\section{Inferring the exponent of a power-cosine source from flux readings}

\subsection{The source and its sampling rule}

Let particles cross a plane parallel to a wafer, uniformly over its area, with total flux $\Gamma$ (particles per unit area and time). The polar angle $\theta$ of a direction of flight is measured from the normal that points into the wafer, $0\le\theta<\pi/2$. The azimuth is $\varphi$, and $\mathrm{d}\Omega=\sin\theta\,\mathrm{d}\theta\,\mathrm{d}\varphi$. A power-cosine source with exponent $n\ge 0$ is defined by
\begin{equation}
\frac{\mathrm{d}\Gamma}{\mathrm{d}\Omega}=\Gamma\,\frac{n+1}{2\pi}\cos^{n}\theta .
\label{eq:source}
\end{equation}
The flux is counted per unit area of the plane, so the projection of that area onto the direction of flight is already contained in $\cos^n\theta$.

With $\mu=\cos\theta$ the element of solid angle is $\mathrm{d}\mu\,\mathrm{d}\varphi$. The probability density for the direction of a crossing particle then factorises into $1/(2\pi)$ for $\varphi$ and $(n+1)\mu^n$ for $\mu$. The cumulative distribution of $\mu$ is
\begin{equation}
P(\mu)=\int_0^{\mu}(n+1)\,\mu'^{\,n}\,\mathrm{d}\mu'=\mu^{n+1},
\label{eq:cdf}
\end{equation}
and $P(1)=1$ confirms the normalisation of Eq.~\eqref{eq:source}. If $u$ is uniform on $(0,1)$, the event $u^{1/(n+1)}\le\mu$ is the event $u\le\mu^{n+1}$, whose probability is $P(\mu)$. Two independent uniform numbers $u$ and $u'$ therefore give a direction distributed according to Eq.~\eqref{eq:source} through
\begin{equation}
\cos\theta=u^{1/(n+1)},\qquad \varphi=2\pi u' .
\label{eq:sample}
\end{equation}

Consider a Maxwell gas at rest, with number density $N$, temperature $T$ and atomic mass $m$. Atoms of speed $v$ cross the plane at a rate proportional to their normal velocity $v\cos\theta$, so that
\begin{equation}
\frac{\mathrm{d}\Gamma}{\mathrm{d}\Omega}
=N\cos\theta\left(\frac{m}{2\pi k_BT}\right)^{3/2}\int_0^\infty v^3 e^{-mv^2/2k_BT}\,\mathrm{d}v
=\frac{N\langle v\rangle}{4\pi}\cos\theta ,
\label{eq:maxwell}
\end{equation}
where $\langle v\rangle=\sqrt{8k_BT/(\pi m)}$ is the mean speed. Comparison with Eq.~\eqref{eq:source} gives $n=1$ and $\Gamma=N\langle v\rangle/4$, and the arrivals are sampled by $\cos\theta=\sqrt{u}$. A Lambertian surface is defined as one that emits equally in all outward directions per unit solid angle and unit projected area. Its flux per unit true area is proportional to $\cos\theta$, so Lambertian re-emission is sampled by the same rule, with $\theta$ measured from the outward normal. Directions spread uniformly over the hemisphere, $\cos\theta=u$, belong to the different exponent $n=0$.

\subsection{The data}

Cl atoms of mass $m=35.45$~amu arrive at a wafer from a gas at $T=400$~K. Their source is taken to have the form of Eq.~\eqref{eq:source}, with $\Gamma$ and $n$ both unknown. The wafer carries $M=6$ cylindrical holes with vertical walls, each of depth $H$, diameter $D$ and aspect ratio $A=H/D$. A detector at the centre of each floor reads the local flux $J$. The following readings are made up for the exercise and rounded to three figures.

\begin{center}
\begin{tabular}{ccc}
\hline
hole $i$ & nominal $A_i$ & $J_i$ (nm$^{-2}$\,s$^{-1}$)\\
\hline
1 & $0.1$ & $233$\\
2 & $0.25$ & $187$\\
3 & $0.5$ & $122$\\
4 & $1$ & $49.1$\\
5 & $2$ & $13.9$\\
6 & $4$ & $3.74$\\
\hline
\end{tabular}
\end{center}

We work with $y_i=\ln(J_i/J_0)$, where $J_0=1$~nm$^{-2}$\,s$^{-1}$ is a reference flux. The errors of the $y_i$, rounding included, are taken as independent and Gaussian, with zero mean and standard deviation $\sigma=0.02$. The depths share a scale error: the true aspect ratios are $A_ie^{\epsilon}$, where $\epsilon$ has zero mean and standard deviation $\sigma_\epsilon=0.02$ and is independent of the reading errors. We seek $n$ and $\Gamma$, their uncertainties, and the uncertainty that they pass on to a simulation based on Eq.~\eqref{eq:sample}.

\subsection{The forward model}

Assume that the atoms fly in straight lines without collisions, that each detector is a point, and that the surfaces of the model holes absorb every atom that strikes them. Straight flight shifts a uniform beam sideways without changing its flux through a horizontal plane. The detector therefore receives the full flux of Eq.~\eqref{eq:source} from every direction whose backward ray passes through the mouth of the hole, and nothing from the others. The open directions form the cone $\tan\theta<(D/2)/H$, that is, $\mu>c$ with
\begin{equation}
c(A)=\frac{A}{\sqrt{A^2+1/4}} .
\end{equation}
By Eq.~\eqref{eq:cdf} the reading is
\begin{equation}
J=\Gamma f(A,n),\qquad f(A,n)=1-c^{\,n+1}.
\label{eq:forward}
\end{equation}
In terms of the sampling rule, $f$ is the length of the interval $c^{\,n+1}<u<1$ that Eq.~\eqref{eq:sample} maps into the cone.

The sensitivity of a logarithmic reading to the exponent is
\begin{equation}
s=\frac{\partial\ln f}{\partial n}
=-\frac{c^{\,n+1}\ln c}{1-c^{\,n+1}}
=\frac{1}{n+1}\,\frac{x}{e^x-1},
\qquad x=-(n+1)\ln c .
\label{eq:sens}
\end{equation}
As $A$ grows from zero to infinity, $x$ falls from infinity to zero. The series $(e^x-1)/x=1+x/2+\dots$ has positive coefficients, so $s$ rises strictly with $A$, from $0$ to $1/(n+1)$. The ratio of the reading in a deeper hole to that in a shallower one is consequently a strictly increasing function of $n$. Two error-free readings at different aspect ratios thus fix $n$, after which either of them fixes $\Gamma$.

For deep holes, $\ln c=-\frac{1}{2}\ln(1+A^{-2}/4)$ tends to $-A^{-2}/8$, and
\begin{equation}
J\simeq\frac{1}{8}\,\frac{\Gamma\,(n+1)}{A^2}\qquad(A\to\infty \text{ at fixed } n).
\label{eq:deep}
\end{equation}
This leading term contains the parameters through the product $\Gamma(n+1)$, so it cannot distinguish a stronger source from a narrower one.

\subsection{The fit}

Put $a=\ln(\Gamma/J_0)$ and $z_i(n)=y_i-\ln f(A_i,n)$, and let an overbar denote the mean over the six holes. At the nominal geometry, $\epsilon=0$, the likelihood of the readings is greatest where
\begin{equation}
\chi^2(a,n)=\frac{1}{\sigma^2}\sum_{i=1}^{M}\left[z_i(n)-a\right]^2
\label{eq:chi}
\end{equation}
is least. Since $\partial z_i/\partial n=-s_i$, with $s_i=s(A_i,n)$, setting the two derivatives of $\chi^2$ to zero gives
\begin{equation}
a=\bar z(n),\qquad \sum_{i=1}^{M}s_i(n)\left[z_i(n)-\bar z(n)\right]=0 .
\label{eq:normal}
\end{equation}
The second condition is an equation in the single unknown $n$. Solving it numerically on $0\le n\le 4$ and inserting the root in the first gives the estimates
\begin{equation}
\hat n=1.022,\qquad
\hat\Gamma=239.0\ \mathrm{nm^{-2}\,s^{-1}},\qquad
\chi^2_{\min}=4.61.
\end{equation}
The next table lists the residuals $r_i=z_i-\bar z$ and the sensitivities at the fitted exponent, together with two coefficients, $w_i$ and $g_i$, defined in Eqs.~\eqref{eq:response} and \eqref{eq:g} below.

\begin{center}
\begin{tabular}{crrrr}
\hline
$i$ & $r_i$ (\%) & $s_i$ & $w_i$ & $g_i$\\
\hline
1 & $1.2$ & $0.063$ & $-1.82$ & $-0.07$\\
2 & $-2.7$ & $0.197$ & $-0.93$ & $-0.40$\\
3 & $1.3$ & $0.341$ & $0.04$ & $-1.00$\\
4 & $1.7$ & $0.441$ & $0.71$ & $-1.60$\\
5 & $-2.2$ & $0.480$ & $0.96$ & $-1.88$\\
6 & $0.6$ & $0.491$ & $1.04$ & $-1.97$\\
\hline
\end{tabular}
\end{center}

\subsection{Errors of the readings}

All errors are propagated to first order, with coefficients evaluated at $\hat n$. Start from error-free readings, for which every residual vanishes, and change them by $\delta y_i$. The estimates move by $\delta a$ and $\delta n$, and the residuals become $r_i=\delta y_i-\delta a-s_i\,\delta n$. Equation~\eqref{eq:normal} requires $\sum_i r_i=0$ and $\sum_i s_ir_i=0$; the change of $s_i$ multiplies a residual and so enters at second order. Eliminating $\delta a$ gives
\begin{equation}
\delta n=\sum_i w_i\,\delta y_i,\qquad
\delta a=\overline{\delta y}-\bar s\,\delta n,\qquad
w_i=\frac{s_i-\bar s}{S},
\label{eq:response}
\end{equation}
where $S=\sum_i(s_i-\bar s)^2$. Here $\bar s=0.335$ and $S=0.150$. The weights sum to zero, so a calibration factor common to all detectors changes $\hat\Gamma$ by that factor and leaves $\hat n$ unchanged. The shallowest hole has the weight of largest magnitude: a reading there that is too high lowers the inferred exponent.

For independent errors, $\sum_i w_i=0$ also makes $\overline{\delta y}$ and $\delta n$ uncorrelated. With $\sum_i w_i^2=1/S$, the variances and the covariance are
\begin{equation}
\sigma_n^2=\frac{\sigma^2}{S},\qquad
\sigma_a^2=\sigma^2\left(\frac1M+\frac{\bar{s}^2}{S}\right),\qquad
\operatorname{cov}(a,n)=-\frac{\sigma^2\bar s}{S}.
\label{eq:cov}
\end{equation}
They give $\sigma_n=0.052$, a relative flux uncertainty $\sigma_a=1.9\,\%$, and a correlation coefficient $\operatorname{cov}(a,n)/(\sigma_a\sigma_n)=-0.90$. The correlation is negative because raising either parameter raises every predicted reading, so that an excess in one is offset by a deficit in the other.

The residual vector is the orthogonal projection of the error vector onto the $M-2$ dimensions perpendicular to $(1,\dots,1)$ and $(s_1,\dots,s_M)$. Hence $\chi^2_{\min}$ has mean $M-2=4$ and standard deviation $\sqrt{2(M-2)}=2.8$. The value found lies within one standard deviation of that mean.

The range of $s$ limits what another choice of holes could achieve. A sum of squared deviations is least when taken about the mean, and each $s_i$ lies within $1/[2(n+1)]$ of the midpoint of its range. Thus $S\le M/[4(n+1)^2]$, and
\begin{equation}
\sigma_n\ge\frac{2(n+1)\,\sigma}{\sqrt M}=0.033.
\end{equation}
The bound is approached when half of the holes have $A\to0$ and the other half $A\to\infty$.

\subsection{Error of the depth scale}

A scale error $\epsilon$ changes the readings, relative to those of the nominal holes, by $\delta y_i=g_i\epsilon$. From $\mathrm{d}\ln c/\mathrm{d}\ln A=1-c^2$ we obtain
\begin{equation}
g=\frac{\partial\ln f}{\partial\ln A}=-\frac{(n+1)\,c^{\,n+1}\,(1-c^2)}{1-c^{\,n+1}} .
\label{eq:g}
\end{equation}
Inserting these changes in Eq.~\eqref{eq:response} gives $\delta n=\kappa_n\epsilon$ and $\delta a=\kappa_a\epsilon$, with
\begin{equation}
\kappa_n=\sum_i w_ig_i=-4.52,\qquad
\kappa_a=\bar g-\bar s\,\kappa_n=0.36.
\end{equation}
Since $\kappa_n<0$, holes that are deeper than their nominal values make the source appear broader than it is. The resulting uncertainty of the exponent, $|\kappa_n|\sigma_\epsilon=0.090$, exceeds that from the readings.

The part of $g_i\epsilon$ that the two parameters do not absorb remains in the residuals and raises the mean of $\chi^2_{\min}$ by
\begin{equation}
\Delta\chi^2=\frac{\epsilon^2}{\sigma^2}\sum_i\left[g_i-\bar g-\kappa_n(s_i-\bar s)\right]^2 .
\end{equation}
For $\epsilon=\sigma_\epsilon$ this is $0.095$, less than a tenth of the standard deviation of $\chi^2_{\min}$. An acceptable $\chi^2_{\min}$ therefore does not exclude a scale error of this size, and its effect has to be added to the uncertainties.

The two kinds of error are independent, so $\sigma_{n,\mathrm{tot}}^2=\sigma_n^2+\kappa_n^2\sigma_\epsilon^2$ and $\sigma_{a,\mathrm{tot}}^2=\sigma_a^2+\kappa_a^2\sigma_\epsilon^2$. With one standard deviation quoted, the inferred parameters are
\begin{equation}
n=1.02\pm0.10,\qquad
\Gamma=\left(239.0\pm4.9\right)\mathrm{nm^{-2}\,s^{-1}} .
\label{eq:result}
\end{equation}

The exponent agrees within its uncertainty with $n=1$, the value for an isotropic gas. Holding $n=1$ at the nominal geometry and refitting $a$ gives $\chi^2=4.79$, whereas holding $n=0$ gives $\chi^2=539$. The readings thus support the rule $\cos\theta=\sqrt u$ and reject $\cos\theta=u$. If the arrivals are the wafer-bound half of a Maxwell gas, and $T$ is taken as free of error, Eq.~\eqref{eq:maxwell} gives $\langle v\rangle=489$~m/s and a Cl density
\begin{equation}
N=\frac{4\hat\Gamma}{\langle v\rangle}=1.96 \times 10^{12}\ \mathrm{cm^{-3}},
\end{equation}
with the relative uncertainty of the flux, $2.1\,\%$.

The rejection of $\cos\theta=u$ can be seen by plotting the six readings against the nominal aspect ratio, together with Eq.~\eqref{eq:forward} for the best fit, $\hat n=1.02$ and $\hat\Gamma=239.0$~nm$^{-2}$\,s$^{-1}$, and for $n=0$ with the refitted flux $\Gamma=403$~nm$^{-2}$\,s$^{-1}$. The best fit follows all the readings, whereas the curve for $n=0$ lies above those of the two shallowest holes and below those of the deepest. A change of $\Gamma$ only shifts a curve vertically on the logarithmic axis, so it cannot remove this mismatch.

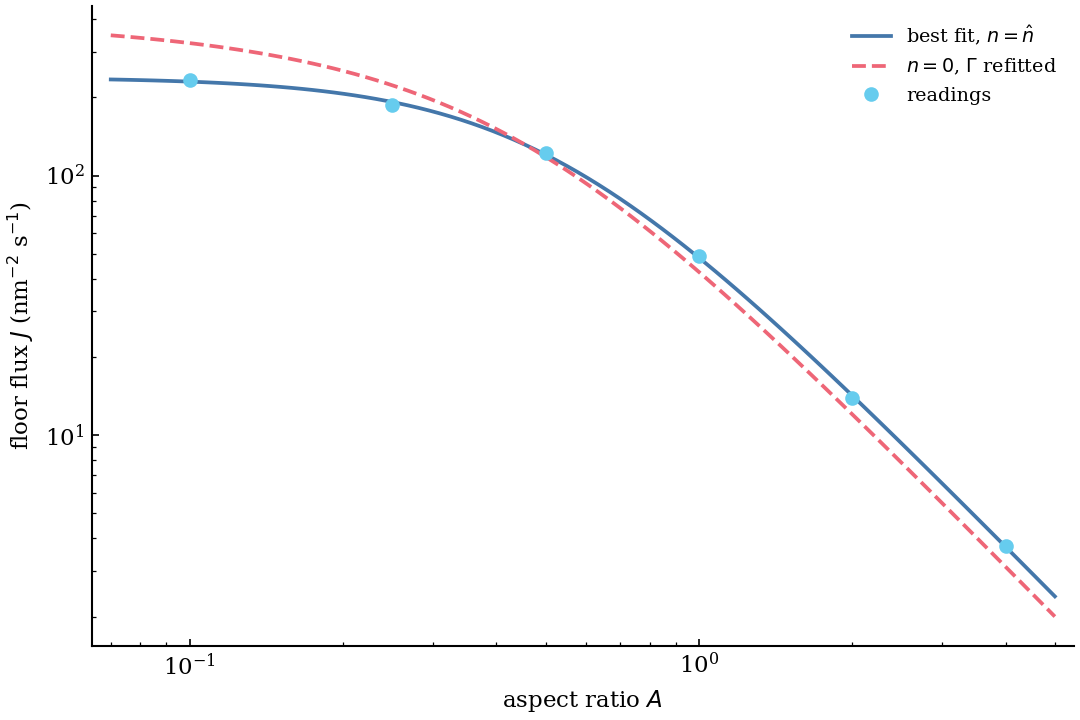

\subsection{Errors passed on to a simulation}

At fixed $u$, an error in the exponent shifts the direction drawn by Eq.~\eqref{eq:sample} according to
\begin{equation}
\delta\mu=-\frac{\mu\ln u}{(n+1)^2}\,\delta n=-\frac{\mu\ln\mu}{n+1}\,\delta n .
\end{equation}
The function $-\mu\ln\mu$ has its maximum $1/e$ at $\mu=1/e$. The standard deviation of a sampled cosine due to the uncertain exponent is therefore at most $\sigma_{n,\mathrm{tot}}/[e(\hat n+1)]=0.019$.

Now use the fitted source to predict the flux at the centre of the floor of another absorbing hole, whose aspect ratio $A_*=10$ is known without error. Equation~\eqref{eq:forward} gives $J_*=\hat\Gamma f_*=0.603$~nm$^{-2}$\,s$^{-1}$, where $f_*=f(A_*,\hat n)$. With $s_*=s(A_*,\hat n)$, its error is $\delta\ln J_*=\delta a+s_*\delta n=\overline{\delta y}+(s_*-\bar s)\,\delta n$, and its relative variance is
\begin{equation}
\sigma_*^2=\sigma^2\left[\frac1M+\frac{(s_*-\bar s)^2}{S}\right]+\sigma_\epsilon^2\left(\kappa_a+s_*\kappa_n\right)^2 .
\label{eq:predict}
\end{equation}
The readings contribute a standard deviation of $1.2\,\%$ and the depth scale one of $3.7\,\%$, which combine to $\sigma_*=3.9\,\%$. Dropping the covariance in Eq.~\eqref{eq:cov} would replace the first figure by the larger value $(\sigma_a^2+s_*^2\sigma_n^2)^{1/2}=3.2\,\%$. The anticorrelated errors of $a$ and $n$ partly cancel in the product $\Gamma(n+1)$, which governs the deep-hole flux by Eq.~\eqref{eq:deep}.

A Monte Carlo estimate of $f_*$ draws $K$ independent directions from Eq.~\eqref{eq:sample} and takes the fraction that falls inside the cone. The count is binomial, so the estimate has relative variance $(1-f_*)/(Kf_*)$. This equals the variance inherited from the data when
\begin{equation}
K=\frac{1-f_*}{f_*\,\sigma_*^2}=2.6 \times 10^{5}.
\end{equation}
For larger $K$ the inferred source contributes more to the uncertainty of $J_*$ than the sampling does, and the larger part of that contribution comes from the depth scale.